## Question

A bare silicon carbide crystal is oxidised until it carries an oxide of thickness $X$ = 30 nm. Ion scattering then finds no excess carbon at the interface, with a detection limit of $n_{\rm lim}$ = 10¹⁴ cm$^{-2}$.

(a) Find the limit on the fraction of released carbon that can have stayed at the interface, using an inventory of atoms before and after oxidation.

(b) Derive the same result from the kinetics of growth.

(c) State what each derivation assumes, and show how the result changes when carbon retention varies during growth, when interfacial carbon is oxidised later, and when silicon is lost.

(d) Decide whether the null reading shows that the same retained fraction would keep a 50 nm oxide below 10¹² cm$^{-2}$ of interfacial carbon.

**Data and conventions.** The oxide is a model SiO$_2$ film with an assumed density of $N_{\rm ox}$ = 2.3 × 10²² formula units per cm$^3$. The crystal is a model SiC with an assumed density of $N_{\rm s}$ = 4.8 × 10²² formula units per cm$^3$. All amounts are counted per unit area of a flat interface.

The interfacial carbon density $n_C$ is the carbon at the interface in excess of that belonging to the remaining stoichiometric crystal. Carbon is called released when its SiC formula unit is converted to oxide, whether the atom then departs or stays. The retained fraction is

$$f=\frac{n_C}{\text{carbon released}} .$$

A null reading means $n_C<n_{\rm lim}$.

## Answer (a): inventory of atoms

Take a column of crystal of initial depth $L$, deep enough to include all the material that will be oxidised. Before oxidation it contains $N_{\rm s}L$ silicon atoms and $N_{\rm s}L$ carbon atoms per area.

After oxidation, a depth $d$ of crystal has been consumed and an oxide of thickness $X$ is present. The edge of the remaining crystal is placed so that crystal and oxide together account for all the silicon, with no separate interface term. Since all silicon stays in the sample,

$$N_{\rm s}L=N_{\rm s}(L-d)+N_{\rm ox}X ,$$

and therefore

$$N_{\rm s}d=N_{\rm ox}X .$$

The initial carbon is now divided among the remaining crystal, the interfacial excess $n_C$, and an amount $g$ that has left the interface:

$$N_{\rm s}L=N_{\rm s}(L-d)+n_C+g .$$

Subtracting the crystal term and inserting the silicon balance gives

$$n_C+g=N_{\rm s}d=N_{\rm ox}X .$$

The left side is all the carbon released. Hence

$$f=\frac{n_C}{n_C+g}=\frac{n_C}{N_{\rm ox}X}.$$

Because $N_{\rm ox}X$ is positive, the condition $n_C<n_{\rm lim}$ is equivalent to

$$\boxed{\,f<f_{\rm lim}=\frac{n_{\rm lim}}{N_{\rm ox}X}\,}$$

The crystal density has cancelled. It sets the consumed depth $d=N_{\rm ox}X/N_{\rm s}$, but not the carbon budget at a given oxide thickness.

**Numerical result.** For the model film:

| Quantity | Value |
|---|---|
| Consumed crystal depth $d$ | 14.4 nm |
| Carbon released, $N_{\rm ox}X$ | 6.90 × 10¹⁶ cm$^{-2}$ |
| Limit on the retained fraction, $f_{\rm lim}$ | 0.00145 |
| Corresponding removed fraction, $1-f_{\rm lim}$ | 99.855 percent |

The limiting fraction corresponds to one retained atom in 690 released atoms.

## Answer (b): kinetics of growth

This derivation follows oxidation events in time. It uses neither the initial crystal column nor the density $N_{\rm s}$.

**Reaction channels.** Each event converts one SiC formula unit through one of two channels:

$$\mathrm{SiC}+\tfrac32\,\mathrm{O_2}\rightarrow\mathrm{SiO_2}+\mathrm{CO},$$

$$\mathrm{SiC}+\mathrm{O_2}\rightarrow\mathrm{SiO_2}+\mathrm{C}.$$

The second channel has the constant probability $p$ and leaves its carbon at the interface. The first has probability $1-p$, and its CO leaves the interface. The mean number of oxygen molecules used per event is

$$\nu=\tfrac32(1-p)+p=\frac{3-p}{2}.$$

**Oxygen supply.** Let $C_0$ be the constant concentration of dissolved O$_2$ at the outer edge of the oxide, and $C_i$ its concentration at the inner interface. Oxygen diffuses with constant diffusivity $D$, and the interface consumes it at the areal rate $kC_i$, with $k$ constant. In the quasi-steady state the diffusion flux equals the consumption:

$$\frac{D(C_0-C_i)}{X}=kC_i .$$

Solving for the interface concentration gives

$$C_i=\frac{C_0}{1+kX/D}.$$

If $r$ is the number of SiC units converted per area and time, then $\nu r=kC_i$, so

$$r=\frac{kC_0}{\nu(1+kX/D)} .$$

**Growth law.** Each event adds one SiO$_2$ formula unit, which occupies the volume $1/N_{\rm ox}$. Thus

$$\frac{dX}{dt}=\frac{r}{N_{\rm ox}}
=\frac{kC_0}{\nu N_{\rm ox}}\frac{1}{1+kX/D}.$$

Separating the variables and integrating from $X=0$ at $t=0$ gives

$$X+\frac{k}{2D}X^2=\frac{kC_0}{\nu N_{\rm ox}}\,t .$$

Define

$$A=\frac{2D}{k},\qquad B=\frac{2DC_0}{\nu N_{\rm ox}} .$$

Multiplication by $A$ puts the growth law into the form

$$X^2+AX=Bt .$$

Its non-negative solution is

$$X(t)=\frac A2\left(\sqrt{1+\frac{4Bt}{A^2}}-1\right).$$

It follows that $1+kX/D=1+2X/A=\sqrt{1+4Bt/A^2}$. Since $kC_0/\nu=N_{\rm ox}B/A$, the event rate as a function of time is

$$r(t)=\frac{N_{\rm ox}B}{A}\frac{1}{\sqrt{1+4Bt/A^2}} .$$

**Carbon accumulation.** A fraction $p$ of the events leaves carbon, and this carbon remains in place. Starting with $n_C=0$,

$$n_C(t)=p\int_0^t r(t')\,dt'
=\frac{pN_{\rm ox}B}{A}\int_0^t\frac{dt'}{\sqrt{1+4Bt'/A^2}} .$$

The integral equals

$$\frac{A^2}{2B}\left(\sqrt{1+\frac{4Bt}{A^2}}-1\right)
=\frac{A}{B}X(t).$$

Therefore

$$n_C(t)=pN_{\rm ox}X(t).$$

Every event releases one carbon atom, and a fraction $p$ of these atoms stays, so $f=p$. The null reading again requires

$$f<\frac{n_{\rm lim}}{N_{\rm ox}X}.$$

**Numerical check.** Set $\tau=Bt/A^2$. The accumulation formula becomes

$$n_C=pN_{\rm ox}A\int_0^{\tau}\frac{d\tau'}{\sqrt{1+4\tau'}} .$$

For an assumed growth parameter $A$ = 60 nm, the given thickness is reached at $\tau=(X/A)^2+X/A$ = 0.750. Numerical integration gives 0.500 for the integral. With $p=f_{\rm lim}$, the accumulated density is 1.00 × 10¹⁴ cm$^{-2}$, which reproduces the detection limit.

## Answer (c): assumptions and their consequences

**Shared assumptions.** Both derivations require a crystal with one carbon atom per silicon atom, an SiO$_2$ film of uniform density $N_{\rm ox}$, retention of all converted silicon in that film, and a start from a bare crystal without excess carbon. No outside source adds carbon to the interface.

**Assumptions of the inventory.** The inventory compares an initial state with a final state. It requires no growth law, no reaction channels and no constant retention probability. Carbon may be deposited and removed again during growth, because $n_C$ counts the atoms present at the end.

**Assumptions of the kinetic derivation.** The kinetic derivation requires the two stated channels, a constant $p$, permanent retention of deposited carbon, and quasi-steady oxygen transport with constant $C_0$, $D$ and $k$. The transport parameters determine the oxidation time but cancel from $n_C$ at a given thickness.

**Retention that varies during growth.** Let $p(x)$ be the retention probability when the oxide thickness is $x$, with deposited carbon still permanent. Each increment $dx$ releases $N_{\rm ox}\,dx$ carbon atoms, so

$$n_C=N_{\rm ox}\int_0^X p(x)\,dx,
\qquad
f=\frac1X\int_0^X p(x)\,dx .$$

The null reading therefore bounds the average of $p$ over thickness, not its value at each stage. The detection limit equals all the carbon released while an oxide thickness

$$\delta=\frac{n_{\rm lim}}{N_{\rm ox}}$$

grows. In the model film $\delta$ is 0.0435 nm. Complete retention during any total growth shorter than $\delta$, followed by complete removal during the rest, is compatible with the null reading.

**Later oxidation of interfacial carbon.** Let $p$ again be constant, but let deposited carbon be removed at the areal rate $(n_C/\lambda)\,dX/dt$, where $\lambda$ is a constant length. Dividing the carbon balance by $dX/dt$ gives

$$\frac{dn_C}{dX}=pN_{\rm ox}-\frac{n_C}{\lambda}.$$

With $n_C=0$ at $X=0$, the solution is

$$n_C=pN_{\rm ox}\lambda\left(1-e^{-X/\lambda}\right).$$

The final retained fraction is now

$$f=p\,\frac{\lambda}{X}\left(1-e^{-X/\lambda}\right).$$

It is smaller than a positive $p$, because $1-e^{-u}<u$ for $u>0$. The inventory bound on $f$ is unchanged, whereas the bound on the deposition probability becomes

$$p<f_{\rm lim}\,\frac{X/\lambda}{1-e^{-X/\lambda}} .$$

For an assumed $\lambda$ = 10 nm, this limit is 0.00458, compared with 0.00145 for permanent deposition. The final carbon density thus limits the surviving fraction directly, while a limit on the deposition probability also needs a removal law.

How strongly does the limit on the deposition probability depend on the removal length $\lambda$? The plot shows this limit for the null reading, with $X$ = 30 nm, $n_{\rm lim}$ = 10¹⁴ cm$^{-2}$ and $N_{\rm ox}$ = 2.3 × 10²² cm$^{-3}$ held fixed. For $\lambda$ much longer than $X$ it approaches the permanent-deposition value $f_{\rm lim}$, whereas for $\lambda$ much shorter than $X$ it rises as $1/\lambda$, so the same reading allows far more carbon to have been deposited along the way.

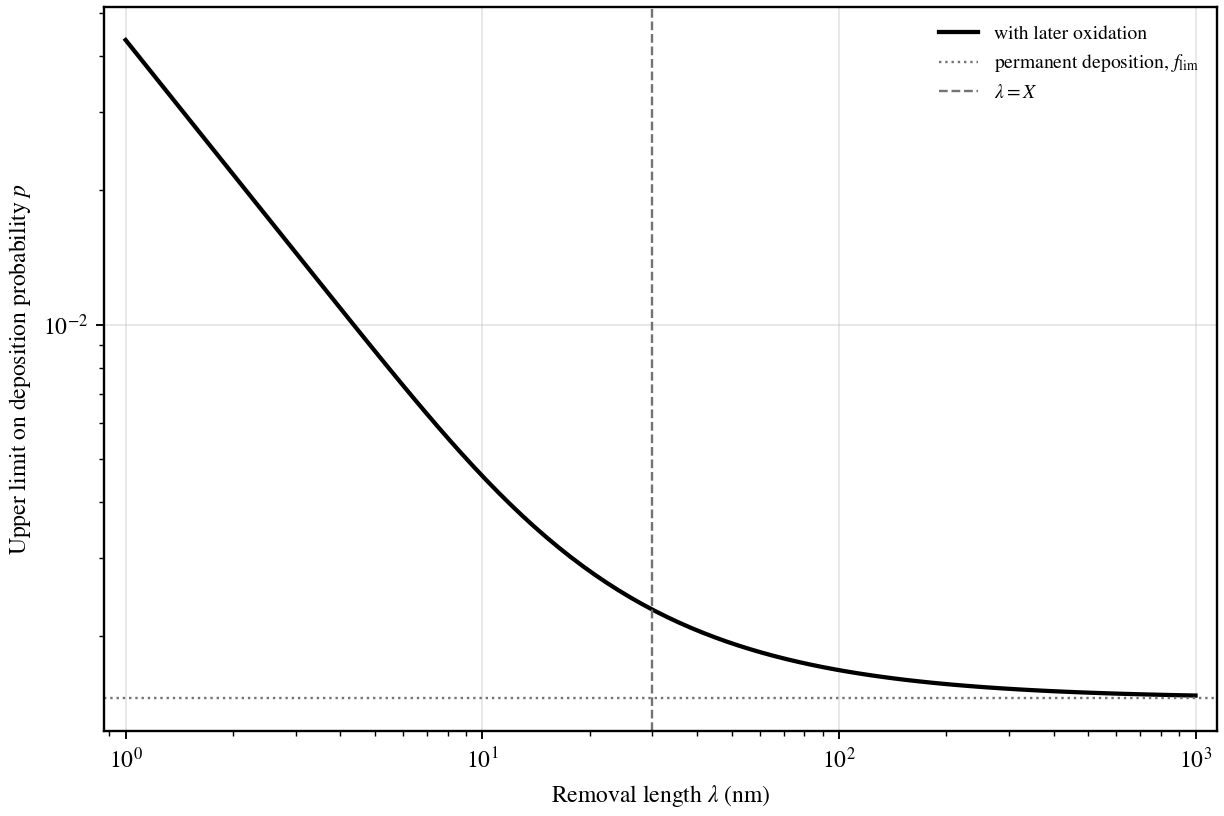

**Loss of silicon.** Suppose that a fraction $s$ of the converted silicon leaves the sample, with $0<s<1$. The silicon balance becomes

$$(1-s)N_{\rm s}d=N_{\rm ox}X .$$

The carbon released is then $N_{\rm ox}X/(1-s)$, and the bound changes to

$$f<(1-s)\frac{n_{\rm lim}}{N_{\rm ox}X}.$$

At the same final oxide thickness, silicon loss makes the limit on the retained fraction stricter.

## Answer (d): the tighter requirement

For an oxide of thickness $X_2$ = 50 nm and an interfacial carbon density below $n_2$ = 10¹² cm$^{-2}$, the shared assumptions of part (c) require

$$f<\frac{n_2}{N_{\rm ox}X_2}.$$

With the same model density, the right side is 8.70 × 10⁻⁶. The null reading on the thinner film establishes the limit 0.00145, which is larger by a factor of 167.

A retained fraction between these two limits would pass the ion scattering test on the 30 nm film and violate the requirement on the 50 nm film. At the upper end of that interval, the thicker film would hold 1.67 × 10¹⁴ cm$^{-2}$ of interfacial carbon. The null reading therefore does not show that the tighter requirement is met.

To establish the required fraction by a null reading on the 30 nm film, the detection limit would have to be no higher than

$$n_{\rm lim}'=n_2\frac{X}{X_2},$$

which is 6.00 × 10¹¹ cm$^{-2}$. The oxide density cancels from this last result because both films have the same $N_{\rm ox}$.